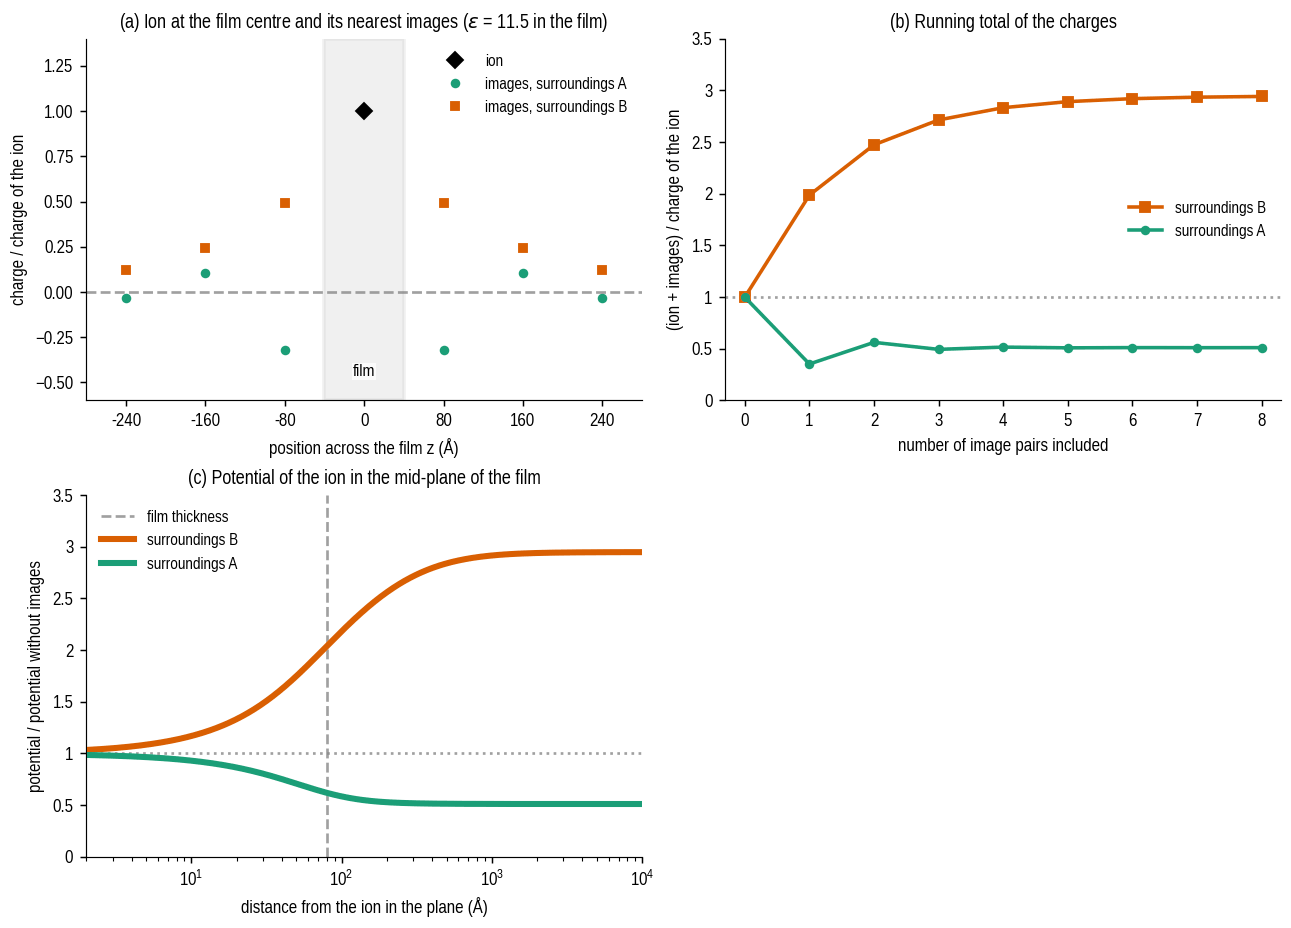

Image-charge model: a fixed ion at the centre of an 80 Å film, with the same dielectric on both sides. Both curves in (c) go flat. Close to the ion the ratio is near 1, although the images' own potential is strongest there: the ion's direct potential grows without limit and swamps it. Far out, both fall off alike, so the ratio settles. What sets its height?

Idea: far from the ion, most of the field runs through the surroundings, so the film's own screening drops out. The potential then falls as $1/(\varepsilon_2 r)$, with $\varepsilon_2$ the dielectric constant outside and $r$ the distance in the plane. The reference without images goes as $1/(\varepsilon r)$, with $\varepsilon = 11.5$. The plateau should therefore sit at $\varepsilon/\varepsilon_2$, which would let me read off a material constant that no axis shows.

Teal first. The plateau is at about 0.51:

$$\varepsilon_2 \approx 11.5/0.51 \approx 23$$

Now the same constant from panel (a), using only the nearest image. Its relative charge is $\lambda = (\varepsilon-\varepsilon_2)/(\varepsilon+\varepsilon_2)$, so $\varepsilon_2 = \varepsilon(1-\lambda)/(1+\lambda)$. The teal dot at 80 Å sits at about −0.32:

$$\varepsilon_2 \approx 11.5 \times 1.32/0.68 \approx 22$$

They agree within my reading error. They have to: the $n$-th image on each side carries $\lambda^n$, and the ion plus all its images adds up to $(1+\lambda)/(1-\lambda) = \varepsilon/\varepsilon_2$. That is also why (b) levels off at the same heights as (c): from far enough away, the whole row of charges acts as one charge at the ion's place.

Surroundings B I leave as a division to do from the plot: 11.5 over the height of the orange plateau in (c). Then repeat it with the orange square at 80 Å in (a). Both should land close to the static constant of a very common oxide, SiO₂.

Note for later: at the dashed line in (c), orange has made only about half of its climb. One film thickness is not yet "far" for B.

A run of the calculation behind this needed 0.33 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
